Winding numbers at the stiffness jump of an easy-plane layer: margin comments

The question. A model easy-plane magnet sits at its Berezinskii–Kosterlitz–Thouless temperature T_c, and its stiffness is read from the winding of world lines. In which direction, and by how much, does the reading move when the exchange is raised, the layer enlarged, the temperature shifted, the layer stretched, or the anisotropy removed?

On the model. Dimensionless spins occupy a periodic square lattice of L_x × L_y sites, both numbers even, with lattice constant 1. Set k_B = 1 and β = 1/T. With sums over nearest neighbours,

H = −J Σ (SˣᵢSˣⱼ + SʸᵢSʸⱼ) + J_z Σ SᶻᵢSᶻⱼ,  J > 0, |J_z| < J.

Rotating one sublattice by π about z reverses the sign of the first sum, so the antiferromagnet is included.

On where the phase comes from. A twist θ across the x boundary can be spread evenly by rotating each column of spins about z. Every operator that moves a unit of Sᶻ one step along ±x then carries the factor exp(±iθ/L_x). The stochastic series expansion writes Z = Σₙ (βⁿ/n!) Tr(−H)ⁿ as a sum over basis states and strings of bond operators. At θ = 0 their weights are non-negative once a large enough constant is subtracted from each bond term. The twist multiplies a string with N_x⁺ forward and N_x⁻ backward moves by exp(iθW_x), where

W_x = (N_x⁺ − N_x⁻)/L_x.

The trace returns each column to its initial magnetisation, so the same net amount crosses each of the L_x cuts between columns. That amount is W_x, which is therefore an integer. With averages taken at zero twist,

Z(θ)/Z(0) = ⟨exp(iθW_x)⟩.  (1)

On the powers of L. Reflection symmetry gives ⟨W_x⟩ = 0, so F = −T ln Z has the curvature F″(0) = T⟨W_x²⟩. Define the winding stiffness ρ_W by F(θ) − F(0) = ½ρ_W L_x L_y (θ/L_x)² to second order in θ. Then

ρ_W = (L_x/L_y) T⟨W_x²⟩.  (2)

In a d-dimensional cube the volume Lᵈ replaces L_x L_y, giving ρ_W = L^(2−d)⟨W_x²⟩/β. For bosons of mass M the twist means a velocity ħθ/(ML), and equating twist energy with kinetic energy gives the superfluid number density Mρ_W/ħ².

A check. Take one up spin among down spins ½ on a four-site ring, with J_z = 0 and βJ = 4. The strings of winding W sum to a weight proportional to the modified Bessel function I_(4W)(βJ), whence ⟨W²⟩ = 0.2057. The levels −J cos[(2πk + θ)/4], k = 0, …, 3, give βF″(0) = 0.2057.

On which stiffness jumps. Take the long-wavelength energy to be ½ρ_s∫(∇φ)² d²r, with φ the in-plane angle and bound vortex pairs absorbed into ρ_s. By the Nelson–Kosterlitz relation, ρ_s of the infinite layer jumps from 2T_c/π to zero at T_c. Around the periodic layer φ can advance by θ + 2πm for any integer m. Smooth fluctuations contribute the same factor in each sector m, so

Z(θ) ∝ Σₘ exp[−κ(θ + 2πm)²/2],  κ = (ρ_s/T)(L_y/L_x).

By (1), the probabilities of W_x are the Fourier coefficients of Z(θ)/Z(0), which are proportional to exp[−W_x²/(2κ)]. Differentiating the sum over m twice gives their second moment:

⟨W_x²⟩ = κ(1 − 4π²κ⟨m²⟩),  (3)

where m has the weights exp(−2π²κm²). Thus ρ_W/ρ_s = ⟨W_x²⟩/κ lies below 1. Also d⟨W_x²⟩/dκ = Var(W_x²)/(2κ²) is positive: whatever raises κ raises the winding.

The reference state is a square of diverging size at the jump. It has κ = 2/π = 0.63662 and ⟨W_x²⟩ = 0.63651. The relative deficit, 1.75 × 10⁻⁴, is 16π exp(−4π) to leading order in the weight of the sectors m = ±1.

Change 1: raise the exchange.

Reasoning. Multiply J, J_z and T by 1 + ε. Since βH is unchanged, so is every weight. The winding at the transition stays put, while T_c and the stiffness both grow by the factor 1 + ε.

Calculation. For an assumed T_c = 40 K, the model's jump is 2.19 meV. With ε = 0.1 it becomes 2.41 meV at 44 K, and ⟨W_x²⟩ remains 0.63651.

Change 2: double a finite square at T_c.

Reasoning. A larger square admits larger vortex pairs, which screen the twist further. The winding should fall.

Calculation. Put u = πρ_s/T − 2, and let y be the suitably scaled vortex fugacity. We adopt Kosterlitz's flow equations to leading order in small u and y,

du/dℓ = −y²,  dy/dℓ = −uy,  ℓ = ln(L/L₀),

and use (3) with κ = (2 + u)/π taken at the side length L. The flow conserves C = u² − y². At T_c, C = 0 and u = 1/ℓ, with L₀ absorbing the integration constant. Doubling L therefore changes κ by −ln 2/[πℓ(ℓ + ln 2)].

With an assumed L₀ = 1, going from L = 128 to twice that lowers ⟨W_x²⟩ from 0.702 to 0.694, a fall of 1.2 %. The larger square still lies 9.0 % above the reference state.

Change 3: shift the temperature.

Reasoning. Cooling raises ρ_s/T directly and also thins out the vortex pairs, so the winding should rise. Warming should lower it. A finite square cuts off the flow, which should weaken the response.

Calculation. Let t = 1 − T/T_c. Take C = ct with an assumed c = 4, keep L₀ fixed, and write s = √|C|. The flow equations give

u = s coth(sℓ) for t > 0,  u = s cot(sℓ) for t < 0.

For sℓ ≪ 1 both reduce to u ≈ 1/ℓ + ctℓ/3, a response linear in t. For t > 0 and ℓ → ∞, however, u = √(ct), a square-root cusp.

The plot below shows ⟨W_x²⟩ against t on the cold side, with c = 4 and L₀ = 1, for squares of side 128, 1024 and 8192 and for the infinite square. Each finite square starts above the reference value 0.637 and rises linearly at first. As L grows, the starting value falls and the initial slope steepens, so that the curves approach the cusp from above.

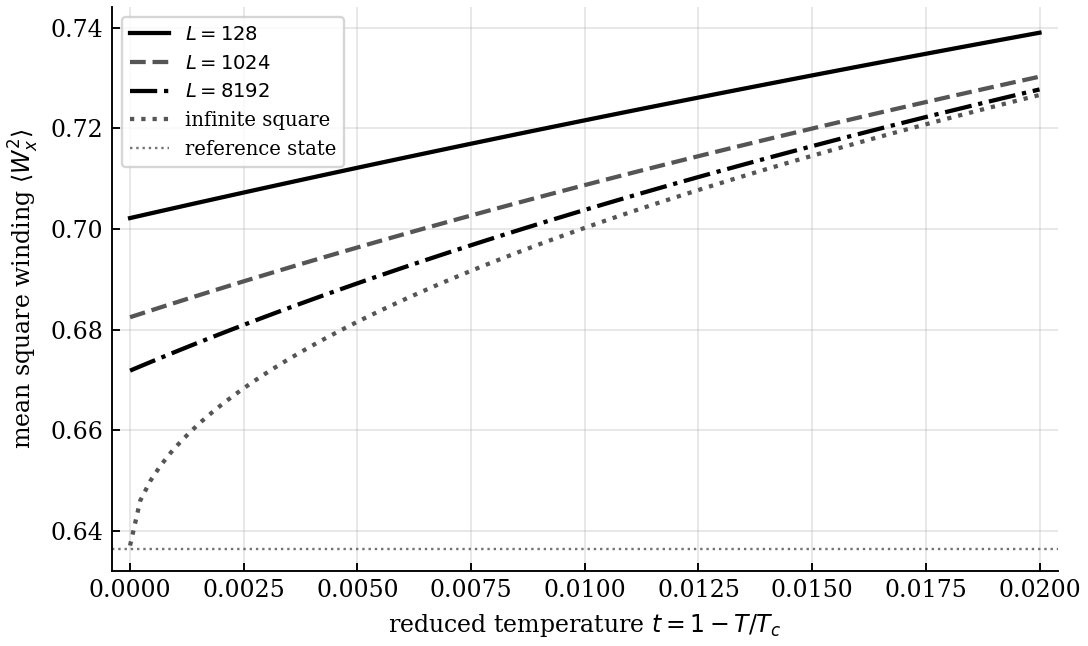

Cooling to t = 0.01 raises ⟨W_x²⟩ by 2.8 % at L = 128, and by 10.0 % in the infinite square. In the latter ρ_W rises by 8.9 %, which is less because (2) contains the factor T. Warming by the same amount lowers ⟨W_x²⟩ at L = 128 by 3.1 %. On this warm side ρ_s stays above 2T/π until L reaches L₀ exp[π/(2s)] = 2600. A smaller square thus exceeds the jump value although it is above T_c.

Change 4: stretch the layer.

Reasoning. Stay at T_c, with diverging size and fixed ratio r = L_x/L_y, so that κ = 2/(πr). If ⟨W_x²⟩ equalled κ, the prefactor in (2) would cancel the change of shape. But the sectors m = ±1 cost the energy 4πT/r, and stretching populates them. By (3), ρ_W should fall although ρ_s is unchanged.

Calculation. At r = 2, ⟨W_x²⟩ = 0.303 and ρ_W/ρ_s = 0.953. At r = 4, κ = 1/(2π), and the weights of W_x and m become the same function, exp(−πW_x²) and exp(−πm²). Equation (3) then reads ⟨W_x²⟩ = κ − ⟨W_x²⟩, so

⟨W_x²⟩ = 1/(4π),  ρ_W = ρ_s/2 = T_c/π.

Half the reading is lost. For a twist along the short side of the same layer, κ = 8/π and the relative deficit is 3.0 × 10⁻²⁰.

Change 5: remove the anisotropy.

Reasoning. At J_z = J the sublattice rotation turns H into the Heisenberg antiferromagnet. Its order direction, a unit vector n, can leave the plane. A twist about z does not turn the z component of n, so at equal ρ_s/T the winding should fall.

Calculation. Take a finite square with energy ½ρ_s∫(∇n)² d²r. Assume that n is rigid apart from the imposed twist and uniformly distributed over the sphere, and that ρ_s/T is large, so that the sectors m ≠ 0 are dropped. At polar angle χ the twist costs ½ρ_s θ² sin²χ. Since sin²χ averages to 2/3 over the sphere, ⟨W_x²⟩ = 2κ/3, against κ for planar order.

The winding falls by one third: for an assumed ρ_s/T = 10, to 6.67. Undoing the orientational average and using both lattice directions gives

ρ_s = (3/2) T⟨W_x²⟩ = (3/(4β))⟨W_x² + W_y²⟩.

For planar order sin²χ = 1, so the easy-plane layer at its jump is read from (2) without the factor 3/2.